# String potential and Airy ladder of a hole in the $t$–$J_z$ model

## The model and the claim

**The Hamiltonian.** Spin-1/2 fermions occupy a bipartite lattice with coordination number $z>2$:

$$H=-t\sum_{\langle ij\rangle,s}\left(\tilde c^\dagger_{is}\tilde c_{js}+\text{h.c.}\right)+J_z\sum_{\langle ij\rangle}\left(S^z_iS^z_j-\tfrac14 n_in_j\right).$$

The operators $\tilde c$ exclude double occupancy, each bond is counted once, and $t,J_z>0$. An antiparallel bond has energy $-J_z/2$. A parallel bond, or a bond ending on the hole, has energy zero. One particle is removed from the Néel state, and energies are measured from the resulting configuration, with the hole still at its origin.

**The tree premise.** A string is a path of the hole without immediate reversals, and its length $l$ is the number of steps. We treat different strings as orthonormal states and give each the energy of a path that does not touch itself. This replaces the lattice by a tree with $z$ neighbours per site, the Bethe lattice. Each string with $l\ge1$ has one parent, one step shorter. Its phase can therefore be chosen to make the hopping element to that parent $-t$, which absorbs the fermion signs.

**What is to be shown.** Define

$$\sigma=\frac{(z-2)J_z}{2},\quad v=\frac{J_z}{2},\quad \tau=\sqrt{z-1}\,t,\quad \kappa=\frac{z}{z-1},\quad l_0=\frac{z}{z-2},$$

$$\lambda=\left(\frac{\tau}{\sigma}\right)^{1/3}=\left(\frac{2\sqrt{z-1}}{z-2}\right)^{1/3}\left(\frac{t}{J_z}\right)^{1/3}.$$

Let $a_n$ be the successive solutions of $\mathrm{Ai}(-a_n)=0$, beginning with 2.338, 4.088 and 5.521. For $\lambda\to\infty$ at fixed $n$, the levels with nonzero amplitude at the origin and their mean string lengths are

$$E_n=-2\tau+a_n\sigma^{2/3}\tau^{1/3}-\frac{(z-1)J_z}{2}+O(\sigma/\lambda),\tag{1}$$

$$\langle l\rangle_n=\tfrac23a_n\lambda-l_0+O(1/\lambda).\tag{2}$$

Thus the level spacing scales as $J_z^{2/3}t^{1/3}$ and the length as $(t/J_z)^{1/3}$.

## Route A: the wave function in the continuum limit

**Why the count is $z-2$.** Number the sites of the path from 0 to $l$, with the hole at $l$. Each of the $l$ displaced spins has changed sublattice, so the spins at $0,\dots,l-1$ are reversed relative to the Néel pattern. Neighbours along the string are both reversed and remain antiparallel. The parallel bonds are those leading sideways: $z-1$ at site 0 and $z-2$ at each of the other $l-1$ sites. The hole has $z$ empty bonds wherever it sits. There are thus $(z-2)l+1$ parallel bonds, each costing $J_z/2$:

$$V_0=0,\qquad V_l=\sigma l+v\quad(l\ge1).\tag{3}$$

**Where the square root comes from.** There are $N_l=z(z-1)^{l-1}$ strings of length $l\ge1$, and $N_0=1$. Let $|l\rangle$ be their normalised sum with equal amplitudes. All strings of one length have the same cost and the same number of children, so $H$ maps the span of these states into itself. Lengths $l$ and $l+1$ are joined by $N_{l+1}$ links, which gives

$$\langle l+1|H|l\rangle=-t\,\frac{N_{l+1}}{\sqrt{N_lN_{l+1}}}=-t\sqrt{\frac{N_{l+1}}{N_l}}.$$

This is $-\sqrt z\,t$ on the first link and $-\tau$ on every later one.

**The first link becomes a boundary condition.** For a state $\sum_l\psi_l|l\rangle$, put $\phi_0=\sqrt\kappa\,\psi_0$ and $\phi_l=\psi_l$ for $l\ge1$. The Schrödinger equation becomes

$$-\tau(\phi_{l+1}+\phi_{l-1})+(\sigma l+v)\phi_l=E\phi_l\quad(l\ge1),\tag{4}$$

$$E\phi_0=-\kappa\tau\,\phi_1.\tag{5}$$

**The stronger link binds no extra state.** At $J_z=0$, a state below $-2\tau$ would have $\phi_l=q^l$ with $0<q<1$ and $E=-\tau(q+1/q)$. Equation (5) demands $q^2=z-1>1$, so no such state exists. Adding $V_l\ge0$ cannot lower the spectrum, which therefore begins at or above $-2\tau$.

**Where the power 1/3 comes from.** Introduce the turning point $l_*$ by $E=-2\tau+v+\sigma l_*$. Equation (4) then reads

$$-\tau(\phi_{l+1}-2\phi_l+\phi_{l-1})+\sigma(l-l_*)\phi_l=0.$$

An amplitude varying over $\lambda$ steps has kinetic energy of order $\tau/\lambda^2$ and potential energy of order $\sigma\lambda$. These are equal for $\lambda^3=\tau/\sigma$. Set $\phi_l=f(y)$ with $y=(l-l_*)/\lambda$ and expand the second difference:

$$f''+\frac{f''''}{12\lambda^2}+\dots=yf.$$

At leading order this is Airy's equation, whose decaying solution is $f=\mathrm{Ai}(y)$.

**Why a zero of Ai appears although there is no wall.** For $l_*$ of order $\lambda$ we have $E=-2\tau[1+O(\lambda^{-2})]$, so (5) fixes $\phi_1/\phi_0=2/\kappa$. For $z>2$ this ratio exceeds 1 by an amount independent of $\lambda$. Away from its zeros, $\mathrm{Ai}(y)$ changes by a fraction of order $1/\lambda$ per step and cannot produce such a ratio. The origin must therefore lie within a distance of order one step from a zero. Near a zero, Airy's equation gives

$$\mathrm{Ai}(-a_n+\delta)=\mathrm{Ai}'(-a_n)\,\delta\left(1-\tfrac16a_n\delta^2+\dots\right).\tag{6}$$

If the zero lies at $l=-L$, then $\phi_l\propto l+L$ near the origin. The condition $(1+L)/L=2/\kappa$ yields $L=z/(z-2)=l_0$.

**The ladder.** Requiring $y=-a_n$ at $l=-l_0$ gives $l_*=a_n\lambda-l_0$, so

$$E_n=-2\tau+a_n\sigma\lambda+v-\sigma l_0+O(\sigma/\lambda).$$

The remainder follows because the omitted terms shift $y$ by $O(\lambda^{-2})$ and the energy unit is $\sigma\lambda$. With $\sigma\lambda=\sigma^{2/3}\tau^{1/3}$ and $v-\sigma l_0=-(z-1)J_z/2$, this is (1).

**The length.** Airy's equation supplies two antiderivatives:

$$\int\mathrm{Ai}^2\,dy=y\,\mathrm{Ai}^2-\mathrm{Ai}'^2,\qquad \int y\,\mathrm{Ai}^2\,dy=\tfrac13\left(y^2\mathrm{Ai}^2-y\,\mathrm{Ai}'^2+\mathrm{Ai}\,\mathrm{Ai}'\right).$$

From $-a_n$ to infinity the integrals equal $\mathrm{Ai}'(-a_n)^2$ and $-\tfrac13a_n\mathrm{Ai}'(-a_n)^2$, so $\langle y\rangle=-a_n/3$. By (6), the added stretch $-l_0<l<0$ carries a weight of order $\lambda^{-3}$. Then $\langle l\rangle=l_*+\lambda\langle y\rangle$ gives (2).

**The equal-amplitude states are not the whole spectrum.** Combine the $z$ branches leaving the origin with coefficients that sum to zero, keeping equal amplitudes at each length within a branch. These $z-1$ combinations do not couple to the origin and obey (4) with $\phi_0=0$. Their zero lies at $l=0$, so to order $J_z$ their ladder lies $\sigma l_0=zJ_z/2$ above (1).

## Route B: poles of the sum over retraced paths

**The potential from a single hop.** When the hole advances, one spin moves. Before the hop it has $z-1$ antiparallel bonds and one bond to the hole. Afterwards it is parallel to each undisturbed neighbour and antiparallel to the previously displaced spin, if there is one. The first hop therefore loses $z-1$ antiparallel bonds and each later hop loses $z-2$. Hence $V_1=\sigma+v$ and $V_{l+1}-V_l=\sigma$, which sum to (3).

**Summing the excursions.** Let $G(E)=\langle0|(E-H)^{-1}|0\rangle$, where $|0\rangle$ is the string of length zero. Let $g_l$ be the diagonal element of the resolvent at a string of length $l$ whose link to its parent has been cut. On a tree, an excursion to a child returns through the same link and contributes $t^2g_{l+1}$ to the self-energy. The origin has $z$ children and every other string has $z-1$, so Dyson's equation gives

$$G^{-1}=E-zt^2g_1,\qquad g_l^{-1}=E-V_l-(z-1)t^2g_{l+1}.\tag{7}$$

Here $\tau^2=(z-1)t^2$ arises as a count of branches, and $zt^2=\kappa\tau^2$. The continued fraction (7) is defined by cutting the tree at a finite depth and letting that depth grow.

**No pole lies below the ladder.** For $E\le-2\tau$, the bound $-1/\tau\le g_{l+1}\le0$ implies the same bound for $g_l$. Induction from the cut, where $g=0$, then gives $G^{-1}\le(\kappa-2)\tau<0$. So $G$ has no pole in this range.

**Closing the continued fraction.** The substitution $g_l=-u_l/(\tau u_{l-1})$ makes the second equation of (7) linear:

$$u_{l-1}+u_{l+1}=\frac{2(l+\nu)}{x}\,u_l,\qquad \nu=\frac{v-E}{\sigma},\qquad x=\frac{2\tau}{\sigma}=2\lambda^3.$$

This is the recurrence of the Bessel functions of order $l+\nu$ and argument $x$. By Pincherle's theorem, the continued fraction selects the minimal solution, whose ratio to any independent solution vanishes as $l\to\infty$. That solution is the Bessel function of the first kind, $u_l=\mathcal J_{\nu+l}(x)$. Therefore

$$G^{-1}=E+\kappa\tau\,\frac{\mathcal J_{\nu+1}(x)}{\mathcal J_\nu(x)}.$$

The two Bessel functions have no common zero at $x>0$, so the poles of $G$ are the roots of

$$E\,\mathcal J_\nu(x)+\kappa\tau\,\mathcal J_{\nu+1}(x)=0.\tag{8}$$

**Ai without a differential equation.** Schläfli's representation is

$$\mathcal J_\nu(x)=\frac1\pi\int_0^\pi\cos(\nu\theta-x\sin\theta)\,d\theta-\frac{\sin\nu\pi}{\pi}\int_0^\infty e^{-x\sinh w-\nu w}\,dw.$$

For $\nu>0$ the second term is bounded by $1/[\pi(x+\nu)]=O(\lambda^{-3})$. The phase of the first is stationary where $\cos\theta=\nu/x$, and the two stationary points $\pm\theta$ merge when $\nu=x$. To resolve the merger, put $\nu=x+\lambda y$ and $\theta=s/\lambda$, so that

$$E=-2\tau+v-\sigma\lambda y,\qquad \nu\theta-x\sin\theta=ys+\frac{s^3}{3}-\frac{s^5}{60\lambda^2}+\dots$$

Angles away from zero contribute $O(1/x)$, by integration by parts. Airy's integral $\mathrm{Ai}(y)=\pi^{-1}\int_0^\infty\cos(ys+s^3/3)\,ds$ then gives, at fixed $y$,

$$\mathcal J_{x+\lambda y}(x)=\lambda^{-1}\left[\mathrm{Ai}(y)+O(\lambda^{-2})\right].$$

**The poles.** Raising the order by one shifts $y$ by $1/\lambda$. Since $E/\tau=-2+O(\lambda^{-2})$, equation (8) becomes

$$(\kappa-2)\,\mathrm{Ai}(y)+\frac{\kappa}{\lambda}\,\mathrm{Ai}'(y)=O(\lambda^{-2}).$$

For $\kappa\ne2$ its roots are $y=-a_n+\kappa/[(2-\kappa)\lambda]+O(\lambda^{-2})$, and $\kappa/(2-\kappa)=l_0$. Hence

$$E_n=-2\tau+v+a_n\sigma^{2/3}\tau^{1/3}-\sigma l_0+O(\sigma/\lambda),$$

which is (1).

**The length without a wave function.** Treat $\sigma$ as an independent parameter, with $v$, $t$ and $z$ held fixed. It enters the Hamiltonian through the term $\sigma l$, so the Hellmann–Feynman theorem gives $\langle l\rangle_n=\partial E_n/\partial\sigma$. Differentiating the last expansion yields $\tfrac23a_n(\tau/\sigma)^{1/3}-l_0$ with a remainder $O(1/\lambda)$, which is (2).

## What each route assumes

**Both routes** assume one hole, a Néel background and Ising exchange, so that a displaced spin is restored by the motion of the hole and by nothing else. Both need $z>2$: at $z=2$ the tension vanishes and $l_0$ diverges. Both use the tree, so their agreement does not test that premise. On the square lattice a path first touches itself at $l=3$. Three steps around a plaquette put the hole next to site 0 and leave six parallel bonds, where (3) counts seven.

**Route A** restricts the state to equal amplitudes at each length and assumes that these amplitudes follow a smooth function of $l$. The linear form of (6) must hold out to $\delta\approx l_0/\lambda$, which requires $\lambda\gg l_0\sqrt{a_n}$. This route does not need (3) to hold for the shortest strings. Their normalised amplitudes satisfy $\phi_l^2\simeq(l+l_0)^2/\lambda^3$. Changing a fixed number of the $V_l$ by amounts of order $J_z$ therefore shifts $E_n$ at first order by $O(J_z/\lambda^3)$, which lies within the remainder of (1).

**Route B** assumes no form for the wave function, and it finds the levels that have nonzero amplitude at the origin. It needs a constant branching number and a potential linear in $l$ for all $l\ge1$, since these produce the Bessel recurrence. Under those premises (8) holds for every $J_z/t>0$. Large $\lambda$ enters afterwards, in the expansion of the integral at fixed $y$. For (2), that expansion is taken to be differentiable term by term in $\sigma$.

**The premises for $^6$Li at $U/t$ = 14.** Take $^6$Li atoms in two spin states on a square optical lattice ($z=4$), described by a Hubbard model with on-site repulsion $U$. Second-order perturbation theory in $t/U$ gives the superexchange $4t^2/U$. As a model premise we keep its Ising part, $J_z=4t^2/U$, and drop the transverse exchange and the three-site hopping. The following numbers belong to this model on the tree.

Here $J_z/t$ = 0.286 and $\lambda$ = 1.82. This $\lambda$ is smaller than $l_0=2$, so the condition of Route A is not met, while (8) still applies. The energies, in units of $t$, are:

| $n$ | First two terms of (1) | Three terms of (1) | Root of (8) |
|---|---|---|---|
| 1 | -2.246 | -2.675 | -2.563 |
| 2 | -1.334 | -1.763 | -1.603 |
| 3 | -0.588 | -1.017 | -0.860 |

Each of these roots lies between the two truncations and closer to the three-term one. The term of order $J_z$ is independent of $n$ and cancels in the spacing. Equation (1) gives $E_2-E_1$ = 0.912 $t$, which is 5.0 percent below the value 0.959 $t$ from (8). For an assumed hopping of $t/h$ = 500 Hz, the spacing from (8) corresponds to 480 Hz.

The gap between each root of (8) and the three terms of (1) closes as $U/t$, and with it $\lambda$, grows. The plot shows both for the three lowest levels at $z=4$ and $J_z=4t^2/U$, with the example $U/t$ = 14 marked; there (1) lies too low by 0.11 $t$ for $n=1$ and by 0.16 $t$ for $n=3$. As the string tension weakens, the levels also crowd together and descend towards $-2\tau$.

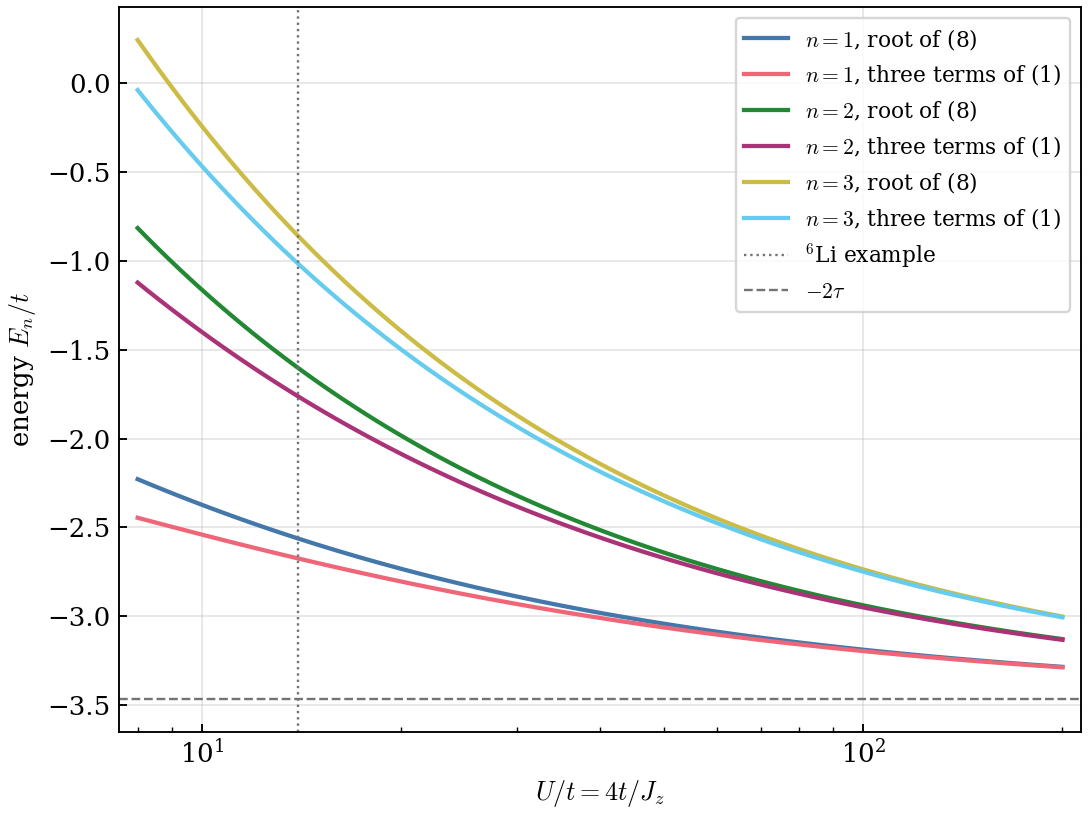

For the ground state, the leading term of (2) gives a length of 2.84 steps, and subtracting $l_0$ gives 0.84. Differentiating the root of (8) with respect to $\sigma$ gives 1.43 steps, between the two. At this coupling the offset $l_0$ in (2) is thus larger than the mean string length itself.